\section*{Question}

Silicon carbide oxidises passively in dry, CO-free oxygen according to
\begin{equation}\label{eq:rxn}
\mathrm{SiC}+\tfrac32\,\mathrm{O_2}\longrightarrow\mathrm{SiO_2}+\mathrm{CO},
\end{equation}
and the CO has to escape through the growing oxide. How high can the CO pressure at the buried interface get, and how does it scale with thickness, oxygen pressure and the transport coefficients? My oxide is $10$ nm thick, with half the surface oxygen concentration left at the interface. May I treat it as reaction-limited?

\section*{Answer}

For steady growth with fast surface exchange, the interfacial CO pressure cannot exceed two thirds of the oxygen pressure times the ratio of the $\mathrm{O_2}$ and CO permeabilities. Your oxide sits at half this ceiling and, for irreversible first-order kinetics, at the crossover between reaction and diffusion control.

\subsection*{Premises and the bound}

Take a planar, isothermal oxide of thickness $X$ with $N$ formula units per volume. Subscripts O and C denote $\mathrm{O_2}$ and CO. Each gas forms a dilute solution obeying Henry's law, $c=Sp$, and diffuses with a constant coefficient $D$; its permeability is $\Pi=DS$. The equivalent pressure $p=c/S$ is that of a gas in equilibrium with the local concentration $c$, and $p_O$, $p_C$ are its values at the interface.

Assume that reaction~\eqref{eq:rxn} at the interface accounts for all the chemistry. Assume also steady profiles and fast surface exchange, so that the outer surface is in equilibrium with a gas of oxygen pressure $P$ and no CO.

The profiles are then linear. If $J$ formula units of oxide form per area and time,
\begin{equation}\label{eq:flux}
\tfrac32 J=\frac{\Pi_O\,(P-p_O)}{X},\qquad J=\frac{\Pi_C\,p_C}{X}.
\end{equation}
Eliminating $J$ removes $X$ as well. Since $p_O\ge0$,
\begin{equation}\label{eq:bound}
p_C=\frac23\,\frac{\Pi_O}{\Pi_C}\,(P-p_O)\;\le\;P_*\equiv\frac23\,\frac{\Pi_O}{\Pi_C}\,P .
\end{equation}
Equality holds for complete oxygen depletion, $p_O=0$. No interfacial rate law has entered.

\subsection*{Dimensional analysis}

To locate $p_C$ below the ceiling, assume an irreversible first-order reaction with rate constant $k$, a velocity:
\begin{equation}\label{eq:rate}
\tfrac32 J=kS_O\,p_O .
\end{equation}
The six quantities $p_C$, $P$, $X$, $\Pi_O$, $\Pi_C$ and $kS_O$ involve three independent dimensions: pressure, length and particle flux. Buckingham's theorem leaves three groups, namely $p_C/P$, the permeability ratio and the Damk\"ohler number:
\begin{equation}
r=\frac{\Pi_O}{\Pi_C},\qquad \mathrm{Da}=\frac{kX}{D_O}=\frac{X}{X_c},\qquad X_c=\frac{D_O}{k}.
\end{equation}
Solving \eqref{eq:flux} and \eqref{eq:rate} gives
\begin{equation}\label{eq:sol}
\frac{p_O}{P}=\frac{1}{1+\mathrm{Da}},\qquad
\frac{p_C}{P}=\frac23\,rf,\qquad
f\equiv\frac{\mathrm{Da}}{1+\mathrm{Da}},
\end{equation}
so $f=p_C/P_*$ is the fraction of the ceiling reached.

\subsection*{Thin and thick oxides}

The geometric series gives
\begin{equation}
f=\begin{cases}
\mathrm{Da}-\mathrm{Da}^2+\dots, & \mathrm{Da}\ll1,\\
1-\mathrm{Da}^{-1}+\mathrm{Da}^{-2}-\dots, & \mathrm{Da}\gg1.
\end{cases}
\end{equation}
Under reaction control, $\mathrm{Da}\ll1$, the leading term is $p_C\simeq\frac23 kS_OPX/\Pi_C$. The CO source is fixed while the escape resistance $X/\Pi_C$ grows, and $D_O$ drops out.

Under diffusion control, $\mathrm{Da}\gg1$, the source falls as $1/X$ and compensates the growing resistance. Then $p_C\simeq P_*$, and both $k$ and $X$ drop out.

The asymptotes $P_*\mathrm{Da}$ and $P_*$ cross at $X=X_c$. By \eqref{eq:sol} they exceed $p_C$ by the factors $1+\mathrm{Da}$ and $1+1/\mathrm{Da}$, respectively.

\subsection*{Permeability ratio and pressure}

At fixed $\mathrm{Da}$, equation~\eqref{eq:sol} is proportional to both $r$ and $P$, so neither has correction terms within these premises. For $r\le\frac32$, $p_C$ stays below $P$ at every thickness. For $r>\frac32$ it passes $P$ at
\begin{equation}\label{eq:cross}
X=\frac{3X_c}{2r-3}.
\end{equation}
This thickness diverges as $r$ falls to $\frac32$. For large $r$ it is $(3X_c/2r)\,[1+3/(2r)+\dots]$, inside the reaction-controlled range.

\subsection*{Early and late times}

Let the steady fluxes hold at each instant, with $X=0$ at $t=0$. Integrating $N\dot X=J=\frac23\Pi_OP/(X+X_c)$ yields
\begin{equation}\label{eq:growth}
X^2+2X_cX=Bt,\qquad B=\frac{4\Pi_OP}{3N}.
\end{equation}
With $\tau=Bt/X_c^2$ this reads $(1+\mathrm{Da})^2=1+\tau$, so
\begin{equation}
f=1-\frac{1}{\sqrt{1+\tau}}=\begin{cases}
\frac12\tau-\frac38\tau^2+\dots, & \tau\ll1,\\
1-\tau^{-1/2}+\frac12\tau^{-3/2}-\dots, & \tau\gg1.
\end{cases}
\end{equation}
The crossover $\mathrm{Da}=1$ falls at $\tau=3$. Because both $P_*$ and $\tau$ are proportional to $P$, the CO pressure at a fixed early time scales as $P^2$.

\subsection*{Finite surface exchange}

Now let each gas cross the outer surface with a flux equal to a transfer velocity $h$ times the departure of its surface concentration from equilibrium. This adds a series resistance $1/(hS)$, replacing $X$ in each of the fluxes \eqref{eq:flux} by $X+\ell$, where $\ell=D/h$. With the two new groups $b_O=\ell_O/X$ and $b_C=\ell_C/X$,
\begin{equation}\label{eq:surf}
\frac{p_C}{P_*}=\frac{X+\ell_C}{X+\ell_O+X_c}=f\,\frac{1+b_C}{1+fb_O}.
\end{equation}
Its limits are
\begin{equation}\label{eq:surflim}
\frac{p_C}{P_*}=\begin{cases}
f\,(1+b_C-fb_O+\dots), & b_C\ll1,\ fb_O\ll1,\\[4pt]
\dfrac{1+b_C}{b_O}\left(1-\dfrac{1}{fb_O}+\dots\right), & fb_O\gg1.
\end{cases}
\end{equation}
The first line gives the leading correction to fast exchange, which is the limit $\ell_O=\ell_C=0$. Slow oxygen entry lowers $p_C$, with a crossover at $\ell_O=X+X_c$. Slow CO release raises it, with a crossover at $\ell_C=X$: writing $p_C=(J/h_CS_C)(1+1/b_C)$ shows that the surface resistance dominates for $b_C\gg1$.

By \eqref{eq:surf}, $p_C$ exceeds $P_*$ if and only if $\ell_C>\ell_O+X_c$, whatever the thickness. The bound can therefore fail when CO release is slow.

\subsection*{Storage in the growing film}

To find the correction to the steady-profile premise at the ceiling, take fast exchange and $p_O=0$. Measure $x$ from the outer surface in the rest frame of the oxide, and put $X=2\lambda\sqrt{D_Ot}=2\mu\sqrt{D_Ct}$. The time-dependent diffusion equations are solved by
\begin{equation}
c_O=S_OP\left[1-\frac{\operatorname{erf}(\lambda x/X)}{\operatorname{erf}\lambda}\right],\qquad
c_C=S_Cp_C\,\frac{\operatorname{erf}(\mu x/X)}{\operatorname{erf}\mu}.
\end{equation}
The balances at the moving interface are $-D_O\partial_xc_O=\frac32N\dot X$ and $D_C\partial_xc_C+c_C\dot X=N\dot X$. They give
\begin{equation}
g(\lambda)=\epsilon_O,\qquad
\frac{p_C}{P_*}=\frac{1}{\epsilon_C}\,\frac{g(\mu)}{1+g(\mu)},
\end{equation}
where
\begin{equation}
g(z)=\sqrt\pi\,z\,e^{z^2}\operatorname{erf}z=2z^2+\tfrac43z^4+\dots,\qquad
\epsilon_O=\frac{2S_OP}{3N},\qquad \epsilon_C=\frac{S_CP_*}{N}.
\end{equation}
Both $\epsilon$ are small by the premise of dilute solution. Inverting the series gives $2\lambda^2\simeq\epsilon_O(1-\epsilon_O/3)$. Since $\mu^2/\lambda^2=D_O/D_C=\epsilon_C/\epsilon_O$, we have $g(\mu)\simeq\epsilon_C(1-\epsilon_O/3+\epsilon_C/3)$, and hence
\begin{equation}\label{eq:store}
\frac{p_C}{P_*}=1-\tfrac13\epsilon_O-\tfrac23\epsilon_C+\dots
\end{equation}
To first order, storage lowers $p_C$ by a fraction proportional to $P$.

\subsection*{Numbers for your oxide}

Return to steady profiles and fast exchange. With $p_O=P/2$, equation~\eqref{eq:bound} gives $p_C=P_*/2=rP/3$ for any rate law. For first-order kinetics $\mathrm{Da}=1$ and $X_c=10$ nm, so the reaction-limited formula overestimates $p_C$ by a factor of 2. Keeping its excess within $10$\% requires $X\le1.0$ nm. The ceiling is equally close for $X\ge100$ nm.

For absolute values, take a model oxide with these assumed parameters:
\begin{align*}
P&=100\ \mathrm{kPa}, & N&=2 \times 10^{22}\ \mathrm{cm^{-3}},\\
D_O&=10^{-9}\ \mathrm{cm^2\,s^{-1}}, & S_O&=5 \times 10^{14}\ \mathrm{cm^{-3}\,kPa^{-1}},\\
D_C&=2 \times 10^{-9}\ \mathrm{cm^2\,s^{-1}}, & S_C&=10^{14}\ \mathrm{cm^{-3}\,kPa^{-1}}.
\end{align*}
The model has $r=2.5$, $k=0.0010\ \mathrm{cm\,s^{-1}}$ and a growth rate of $0.00833\ \mathrm{nm\,s^{-1}}$ at your thickness. Its ceiling and interfacial pressure are
\begin{equation}
P_*=167\ \mathrm{kPa},\qquad p_C=83.3\ \mathrm{kPa}.
\end{equation}
Equations \eqref{eq:sol} and \eqref{eq:growth} give the course of the growth:
\begin{center}
\begin{tabular}{cccc}
$X$ (nm) & $\mathrm{Da}$ & $p_C$ (kPa) & $t$ (s)\\
\hline
$1$ & $0.10$ & $15.2$ & $63$\\
$10$ & $1.0$ & $83.3$ & $900$\\
$100$ & $10$ & $152$ & $36000$
\end{tabular}
\end{center}
By \eqref{eq:cross}, the model's CO pressure passes the applied oxygen pressure at $15$ nm. Storage lowers its thick-oxide limit by the fraction $1.1 \times 10^{-6}$, according to \eqref{eq:store}. With assumed exchange lengths $\ell_O=\ell_C=1$ nm and the same $k$, equation~\eqref{eq:surf} raises $p_C/P_*$ at your thickness from $\frac12$ to $0.524$, against $0.525$ from the first-order form in \eqref{eq:surflim}.

The plot below shows $p_C$ against thickness for the model oxide, with $P=100$ kPa, $r=2.5$ and $X_c=10$ nm held fixed. With fast exchange, $p_C$ first rises in proportion to $X$ and then levels off at $P_*=167$ kPa; your oxide lies where the two asymptotes cross, a factor of 2 below both. Finite exchange with $\ell_O=\ell_C=1$ nm raises $p_C$ markedly in the thinnest oxides but changes it little at your thickness and beyond.

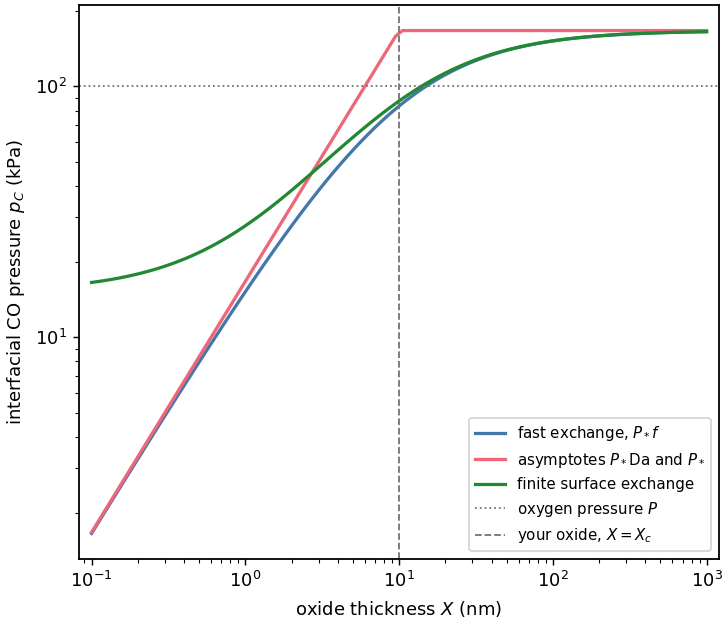

